\section*{Reading a pseudo-atom from its lattice error}

\textbf{Lecturer.} Here are energies from lattice-regularised diffusion Monte Carlo (LRDMC) at four lattice spacings $a$, for a model pseudo-atom. They were made for this exercise and are rounded as data are. We use atomic units, $\hbar=m_e=1$, with energies in hartree and lengths in bohr.

\begin{center}
\begin{tabular}{ccccc}
\hline
$a$ & $0.2$ & $0.3$ & $0.4$ & $0.5$ \\
$E(a)$ & $-0.45015$ & $-0.45039$ & $-0.45066$ & $-0.45108$ \\
\hline
\end{tabular}
\end{center}

The trial function has the variational energy $E_V=-0.42405$, and the variance of its local energy is $\sigma^2=0.0265\pm0.0005$. The five energies have independent errors, each with standard deviation $\varepsilon=0.00002$.

The model is one valence electron in a smooth local pseudopotential, assumed parabolic, with a Gaussian trial function:
\begin{equation}
H=-\tfrac12\nabla^2+V,\qquad V=-U+\tfrac12\omega^2r^2,\qquad
\psi\propto e^{-\beta r^2/2},\qquad \beta=\omega(1+\delta),
\end{equation}
where $\omega>0$ and $\delta>-1$. The normalised ground state is $\phi\propto e^{-\omega r^2/2}$, with energy $E_0=\tfrac32\omega-U$. Your task is to find the depth $U$, the frequency $\omega$ and the mismatch $\delta$. They will be properties of this model, not of a real atom.

\textbf{Student.} The spacing is a setting of the algorithm. Why should the dependence on it tell me anything about the pseudo-atom? What is $E(a)$, to begin with?

\textbf{Lecturer.} It is the lowest eigenvalue of $H_a=-\tfrac12\nabla_a^2+V_a$ on the cubic lattice through the origin, with
\begin{equation}
\nabla_a^2f(\mathbf r)=\sum_{\mu=1}^{3}
\frac{f(\mathbf r+a\mathbf e_\mu)+f(\mathbf r-a\mathbf e_\mu)-2f(\mathbf r)}{a^2}
=\nabla^2f+\frac{a^2}{12}\sum_\mu\partial_\mu^4f+O(a^4).
\label{eq:lap}
\end{equation}
A walker jumps from $\mathbf r$ to a neighbour $\mathbf r'$ at the rate $\psi(\mathbf r')/[2a^2\psi(\mathbf r)]$, and its weight decays at the rate $E_L=H_a\psi/\psi$, the local energy. The weighted density $\rho$ then obeys $-\partial_\tau\rho=\psi H_a(\rho/\psi)$ in imaginary time $\tau$. At long times it becomes proportional to $\psi$ times the lattice ground state, and the average of $E_L$ over it is $E(a)$. For the potential we choose
\begin{equation}
V_a=V+\frac{(\nabla_a^2-\nabla^2)\psi}{2\psi}.
\label{eq:va}
\end{equation}

\textbf{Student.} You have already spoiled the kinetic energy, and now you spoil the potential as well, with a function that we know to be wrong.

\textbf{Lecturer.} The two changes cancel on $\psi$:
\begin{equation}
H_a\psi=-\tfrac12\nabla_a^2\psi+V\psi+\tfrac12(\nabla_a^2-\nabla^2)\psi=H\psi .
\end{equation}
So the local energy is $H\psi/\psi$ at every spacing. Its mean $E_V$ and its variance $\sigma^2$, both defined by integrals with the weight $\psi^2$, are independent of $a$. Also $V_a-V=O(a^2)$, so the trial function drops out of the limit $a\to0$.

\textbf{Student.} But the walk projects away from $\psi$. A cancellation on $\psi$ need not help $\phi$.

\textbf{Lecturer.} Take $\psi$ positive, and take $\psi$, $\phi$ and the integrands below smooth and rapidly decaying, as they are in our model. By Poisson summation, lattice sums then differ from integrals by less than any power of $a$. We can therefore treat
\begin{equation}
W_a=H_a-H=-\frac{a^2}{24}\sum_\mu\left(\partial_\mu^4-\frac{\partial_\mu^4\psi}{\psi}\right)+O(a^4)
\end{equation}
as a perturbation of the nondegenerate state $\phi$, in an asymptotic series in $a^2$. The operator $W_a$ is symmetric, and $W_a\psi=0$. Put $\phi=\psi+\eta$. Every term in which $W_a$ stands next to $\psi$ vanishes, and the first-order shift is
\begin{equation}
\langle\phi|W_a|\phi\rangle=\langle\phi-\psi|W_a|\phi-\psi\rangle .
\end{equation}
The second-order shift contains $W_a\phi=W_a\eta$ twice and is of order $a^4$. Two integrations by parts give
\begin{equation}
E(a)=E_0+ca^2+O(a^4),\qquad
c=-\frac1{24}\sum_\mu\int\left[(\partial_\mu^2\eta)^2-\eta^2\,\frac{\partial_\mu^4\psi}{\psi}\right]d^3r .
\label{eq:cgen}
\end{equation}

\textbf{Student.} So $c$ is of the order of $\int\eta^2\,d^3r$? A faint ripple on $\psi$ would hardly change that integral, yet a lattice would resolve it badly.

\textbf{Lecturer.} The size of $\eta$ has to be measured with its derivatives: the first term of \eqref{eq:cgen} weights a Fourier component by $k_\mu^4$. The statement is that $c$ is quadratic in an error of fixed shape. If $\eta=\lambda\chi$, and the integrals with $\chi$ in place of $\eta$ stay bounded as $\lambda\to0$, then $c=O(\lambda^2)$.

\textbf{Student.} Then show me the square in our model.

\textbf{Lecturer.} Since $W_a\psi=0$, we may use \eqref{eq:cgen} with $\phi$ in place of $\eta$. For each Cartesian direction, $\partial_x^4\psi/\psi=\beta^4x^4-6\beta^3x^2+3\beta^2$. The weight $\phi^2$ gives $\langle x^2\rangle=1/(2\omega)$ and $\langle x^4\rangle=3/(4\omega^2)$, and $\int(\partial_x^2\phi)^2d^3r=3\omega^2/4$. The three directions add up to
\begin{equation}
c=-\frac18\left[\frac{3\omega^2}{4}-\frac{3\beta^4}{4\omega^2}+\frac{3\beta^3}{\omega}-3\beta^2\right]
=-\frac{3}{32}\,\omega^2\delta^2(2-\delta^2).
\label{eq:c}
\end{equation}
With the unmodified potential $V$, the first term in the bracket would stand alone and give $-3\omega^2/32$, whatever the trial function. The choice \eqref{eq:va} multiplies that slope by $\delta^2(2-\delta^2)$. For $0<\delta^2<2$ the slope is negative, so $E(a)$ is not an upper bound on $E_0$.

\textbf{Student.} An intercept and a slope are two numbers, and you want three parameters.

\textbf{Lecturer.} The third number is $E_V$. The local energy is $E_L=-U+\tfrac32\beta+\tfrac12(\omega^2-\beta^2)r^2$. With the weight $\psi^2$, the quantity $r^2$ has mean $3/(2\beta)$ and variance $3/(2\beta^2)$. Hence
\begin{equation}
D\equiv E_V-E_0=\frac{3\omega\delta^2}{4(1+\delta)},\qquad
\sigma^2=\frac{3(\omega^2-\beta^2)^2}{8\beta^2}=\frac23D^2\left(1+\frac2\delta\right)^2 .
\label{eq:D}
\end{equation}
The frequency cancels from $c/D^2$, so the inversion proceeds in three steps:
\begin{equation}
Q\equiv-\frac{c}{D^2}=\frac{(2-\delta^2)(1+\delta)^2}{6\delta^2},\qquad
\omega=\frac{4D(1+\delta)}{3\delta^2},\qquad
U=\tfrac32\omega-E_0 .
\label{eq:inv}
\end{equation}

\textbf{Student.} I fit a straight line in $t_i=a_i^2$ to the four energies $E_i$. With bars for means and $S=\sum_i(t_i-\bar t)^2$, least squares gives
\begin{equation}
c=\frac1S\sum_i(t_i-\bar t)E_i,\qquad E_0=\bar E-c\,\bar t .
\label{eq:fit}
\end{equation}
The weights in $c$ sum to zero, so $c$ and $\bar E$ are uncorrelated, with variances $\varepsilon^2/S$ and $\varepsilon^2/4$. The standard errors are then $s_c=\varepsilon/\sqrt S$ and $s_{E_0}=\varepsilon\,(1/4+\bar t^{\,2}/S)^{1/2}$. I find
\begin{equation}
c=-0.00437\pm0.00013,\qquad E_0=-0.44998\pm0.00002,
\end{equation}
with a chi-square of $1.8$ for two degrees of freedom. It follows that $D=0.02593$ and $Q=6.50$. But why should the equation for $\delta$ have just one root?

\textbf{Lecturer.} It has two. The logarithmic derivative is
\begin{equation}
L=\frac{d\ln Q}{d\delta}=-\frac{2\delta}{2-\delta^2}-\frac{2}{\delta(1+\delta)} .
\label{eq:L}
\end{equation}
On $-1<\delta<0$ it is positive, and $Q$ rises from zero to infinity. On $0<\delta<\sqrt2$ it is negative, and $Q$ falls from infinity to zero. Any positive $Q$ thus admits one trial function that is too wide and one that is too narrow. Here they are $\delta=-0.183$ with $\omega=0.840$, and $\delta=0.285$ with $\omega=0.547$. Both reproduce $E_0$, $c$ and $E_V$.

The plot below shows $Q$ from \eqref{eq:inv} against $|\delta|$ for each sign of the mismatch; neither curve depends on $\omega$ or $U$. Both fall steadily, and the curve for a trial function that is too wide lies below the other. Your value $Q=6.50$ therefore meets each curve once, at $|\delta|=0.183$ and at $|\delta|=0.285$, and these crossings are the two roots.

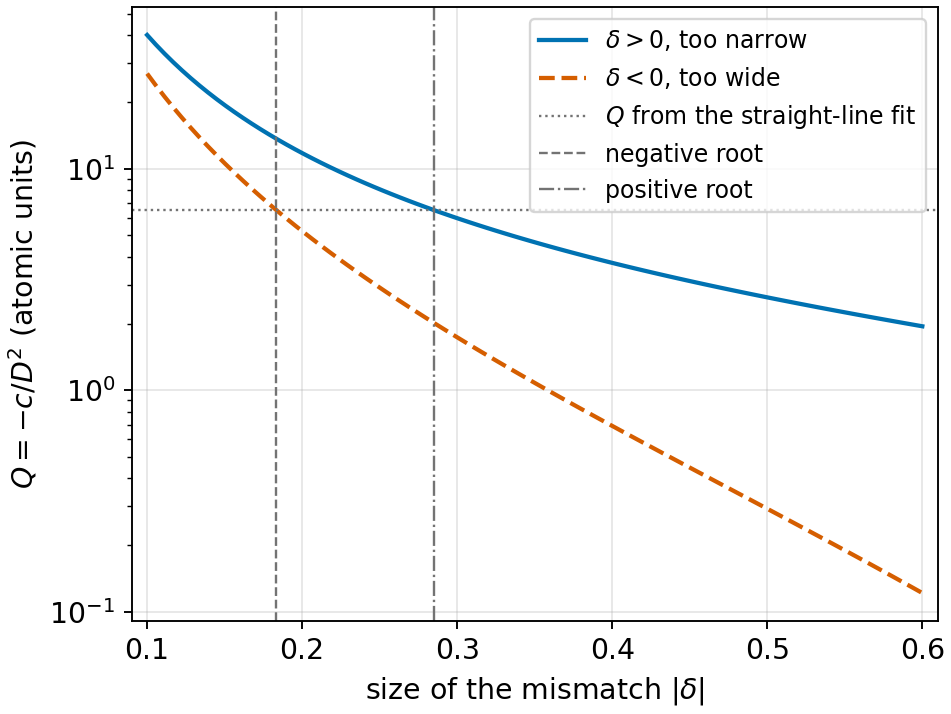

The variance, which we have not used, separates them. Equation \eqref{eq:D} predicts $\sigma^2=0.0440$ for the negative root and $0.0288$ for the positive one. The datum $0.0265$ selects the positive root.

\textbf{Student.} Your preferred value still lies above the datum. And you dropped the $a^4$ term without looking at it. Does an acceptable chi-square excuse that?

\textbf{Lecturer.} It does not. Over the range of the table, part of a term in $t^2$ looks like a straight line. That part shifts the slope and the intercept and leaves no residual. We can compute the shift, because $H_a+U$ is a sum of three identical one-dimensional operators. Each is a tridiagonal matrix on the points $x_n=na$, and \eqref{eq:va} gives its elements:
\begin{equation}
h_{nn}=\frac{(\omega^2-\beta^2)x_n^2}{2}+\frac\beta2+\frac{e^{-\beta a^2/2}\cosh(\beta a x_n)}{a^2},\qquad
h_{n,n\pm1}=-\frac1{2a^2}.
\label{eq:h}
\end{equation}
If $e(a)$ is its lowest eigenvalue, then $E(a)=3e(a)-U$.

Diagonalise \eqref{eq:h} at the inferred parameters, keeping $|n|\le31$, and put the four noise-free energies through your fit \eqref{eq:fit}. The fitted slope differs from the value \eqref{eq:c} by $-0.00035$, a bias of $2.8$ standard errors. Subtract this bias, and the corresponding one of the intercept, from the fit to the data, and invert again. Then repeat with the biases recomputed at the new parameters.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & $E_0$ & $c$ & $\delta$ & $\omega$ & $U$ \\
\hline
straight line & $-0.44998$ & $-0.00437$ & $0.285$ & $0.547$ & $1.271$ \\
first correction & $-0.45000$ & $-0.00402$ & $0.300$ & $0.499$ & $1.199$ \\
second correction & $-0.45000$ & $-0.00407$ & $0.298$ & $0.506$ & $1.209$ \\
\hline
\end{tabular}
\end{center}

The second pass moves $c$ by less than $s_c$, and we stop there. The predicted variance is now $0.0267$, within the error bar of the datum.

\textbf{Student.} The energies have five decimals. Why do you give the parameters three?

\textbf{Lecturer.} Carry the errors through to first order, holding the bias correction fixed. Differentiating \eqref{eq:inv} gives
\begin{equation}
L\,d\delta=\frac{dc}{c}-2\,\frac{dD}{D},\qquad
\frac{d\omega}{\omega}=\frac{dD}{D}-M\,d\delta,\qquad
dU=\tfrac32\,d\omega+dD-dE_V,
\end{equation}
with $L$ from \eqref{eq:L} and $M=(2+\delta)/[\delta(1+\delta)]$. Each parameter $p$ therefore changes by $dp=A_p\,dc+B_p\,dD+C_p\,dE_V$, where
\begin{equation}
\begin{aligned}
A_\delta&=\frac1{cL}, & B_\delta&=-\frac2{DL}, & C_\delta&=0,\\
A_\omega&=-\frac{\omega M}{cL}, & B_\omega&=\frac\omega D\left(1+\frac{2M}{L}\right), & C_\omega&=0,\\
A_U&=\tfrac32A_\omega, & B_U&=\tfrac32B_\omega+1, & C_U&=-1 .
\end{aligned}
\end{equation}

\textbf{Student.} I cannot add those three contributions in quadrature. $D$ contains both $E_V$ and the fitted slope.

\textbf{Lecturer.} So substitute $dD=dE_V-d\bar E+\bar t\,dc$. The errors of $c$, $\bar E$ and $E_V$ are uncorrelated, and
\begin{equation}
s_p^2=\varepsilon^2\left[\frac{(A_p+B_p\bar t\,)^2}{S}+\frac{B_p^2}{4}+(B_p+C_p)^2\right].
\end{equation}
At the parameters of the last row this yields
\begin{equation}
\delta=0.298\pm0.006,\qquad
\omega=0.506\pm0.017,\qquad
U=1.209\pm0.026.
\end{equation}
The slope term supplies $99.9$ per cent of $s_\omega^2$, and the slope is known to $3.1$ per cent. The errors of $\omega$ and $U$ move together, since the combination $\tfrac32\omega-U=E_0$ is fixed to $0.00002$.

The data were made from the assumed values $\delta=0.3$, $\omega=0.5$ and $U=1.2$, with scatter added before rounding. Each corrected estimate lies within one standard error of its assumed value. The uncorrected frequency is more than two standard errors away.

\textbf{Student.} Then I would improve the trial function and get better parameters.

\textbf{Lecturer.} You would get a smaller lattice error. Halve $\delta$ at the inferred $\omega$. Equation \eqref{eq:c} multiplies the slope by $0.259$, and diagonalising \eqref{eq:h} at $a=0.2$ multiplies $E(a)-E_0$ by $0.258$. That is the quadratic law at work. But the slope is also your signal, and its relative error,
\begin{equation}
\frac{s_c}{|c|}=\frac{32\,\varepsilon}{3\omega^2\delta^2(2-\delta^2)\sqrt S},
\end{equation}
grows as $\delta^{-2}$ for $\delta\to0$ at fixed $\varepsilon$ and fixed spacings.

\textbf{Student.} And at $\delta=0$ we have $H_a\phi=H\phi=E_0\phi$. The function $\phi$ is positive and the hopping elements are negative, so by the Perron--Frobenius theorem it is the lattice ground state at every spacing.

\textbf{Lecturer.} Yes. All five energies then equal $E_0$, and the variance vanishes. The data give $\tfrac32\omega-U$ with no lattice error, and they no longer separate $\omega$ from $U$.